## Kinking out of a weak plane loaded in shear

Two identical isotropic, linear elastic solids are bonded along a plane and loaded quasi-statically in plane strain, with plane-strain modulus $E'$. A crack with traction-free faces lies in the bond. Polar coordinates $(r,\theta)$ are centred on its tip, with $\theta$ counted counterclockwise from the intact bond. The bond has toughness $\Gamma_i$ at the applied mode mix. The solid has toughness $\Gamma_s$, taken independent of direction and mix.

Straight advance releases the energy $G=(K_I^2+K_{II}^2)/E'$ per unit area, and a vanishingly short kink releases $G_k=(k_I^2+k_{II}^2)/E'$, where $K$ and $k$ are the stress intensity factors of crack and kink. Under proportional loading the crack is assumed to take the path that first reaches its toughness. The general criterion for staying in the bond is then

$$\frac{\Gamma_i}{\Gamma_s}<\frac{G}{\max_\theta G_k},\tag{1}$$

with the maximum taken over open kinks, $k_I\ge0$.

### Two-mode model

Keep the two singular crack-tip modes. With $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, their biharmonic Airy function is

$$\Phi=\frac{4r^{3/2}}{3\sqrt{2\pi}}\,c^2\,(K_Ic-3K_{II}s).$$

It gives the tractions $\sigma_{\theta\theta}=\partial_r^2\Phi$ and $\sigma_{r\theta}=-\partial_r(r^{-1}\partial_\theta\Phi)$. The leading-order kink rule sets $(k_I,k_{II})=\sqrt{2\pi r}\,(\sigma_{\theta\theta},\sigma_{r\theta})$. We adopt it at all angles as the premise that defines the model:

$$\begin{pmatrix}k_I\\k_{II}\end{pmatrix}=M\begin{pmatrix}K_I\\K_{II}\end{pmatrix},\qquad M=\begin{pmatrix}c^3&-3sc^2\\sc^2&c\,(3c^2-2)\end{pmatrix}.\tag{2}$$

In pure shear, $K_I=0$ and $K_{II}>0$, kinks with $\theta<0$ open, and

$$\frac{G_k}{G}=9s^2c^4+c^2(3c^2-2)^2=\frac43-3\left(c^2-\frac23\right)^2.$$

The gain is at most $4/3$, reached at $c^2=2/3$, which is 70.5° from the bond on the side $\theta<0$. There $k_{II}=0$ and $k_I=2K_{II}/\sqrt3$, so the favoured kink is in pure opening. Criterion (1) becomes

$$\frac{\Gamma_i}{\Gamma_s}<\frac34.\tag{3}$$

### Comparison with general loading

For any mode mix, $G_k/G$ is a Rayleigh quotient of $M^TM$. This matrix has trace $2c^2(1+s^2)$ and determinant $c^8$, hence eigenvalues $c^2(1\pm s)^2$. The larger one, $(1-|s|)(1+|s|)^3$, peaks at $|s|=1/2$ with the value $27/16$. An open kink at $\theta=-\pi/3$ attains this bound when $K_{II}=\sqrt3\,K_I>0$.

Within the model, $\Gamma_i/\Gamma_s<16/27$ therefore keeps the crack in the bond at every mix. The weaker condition (3) belongs to pure shear and does not suffice at the mix $K_{II}=\sqrt3\,K_I$.

The peak of $G_k/G$ rises from $4/3$ in pure shear to $27/16$ at this mix, where it touches the bound set by the larger eigenvalue of $M^TM$. The figure plots the ratio against the kink angle at fixed mix, on the side $\theta<0$ where these kinks are open. In pure opening it never exceeds 1, so no kink releases more energy than straight advance.

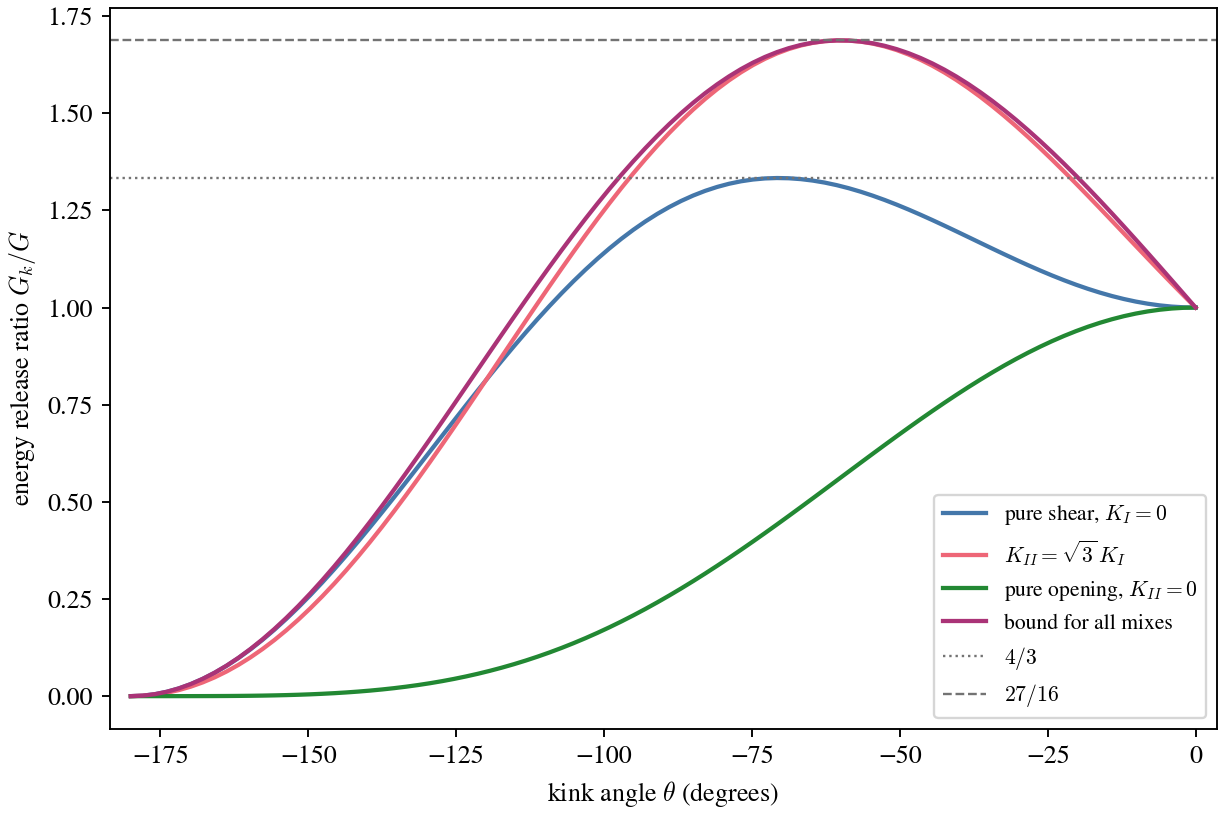

### A sheared Si–Si direct bond

Model a debond near a die corner as a crack of assumed half-length $a$ = 10 µm in an unbounded solid under uniform shear $\tau$, so that $K_{II}=\tau\sqrt{\pi a}$. Silicon is replaced by an isotropic solid with the Voigt averages of the compiled constants $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018):

$$B=\frac{C_{11}+2C_{12}}{3},\quad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad E'=\frac{4\mu(3B+\mu)}{3B+4\mu}.$$

This gives $E'$ = 174 GPa. Straight advance and kinking require, respectively,

$$\tau_i=\sqrt{\frac{E'\Gamma_i}{\pi a}},\qquad \tau_k=\sqrt{\frac{3E'\Gamma_s}{4\pi a}}.$$

For an assumed $\Gamma_s$ = 5 J/m², the two are equal at $\Gamma_i$ = 3.75 J/m². Two assumed bond toughnesses give these model results:

| $\Gamma_i$ (J/m²) | $\tau_i$ (MPa) | $\tau_k$ (MPa) | Path |
|---|---|---|---|
| 2 | 105 | 144 | along the bond |
| 4.5 | 158 | 144 | into the solid |

The second bond is less tough than the solid, yet it violates (3), and the crack leaves it.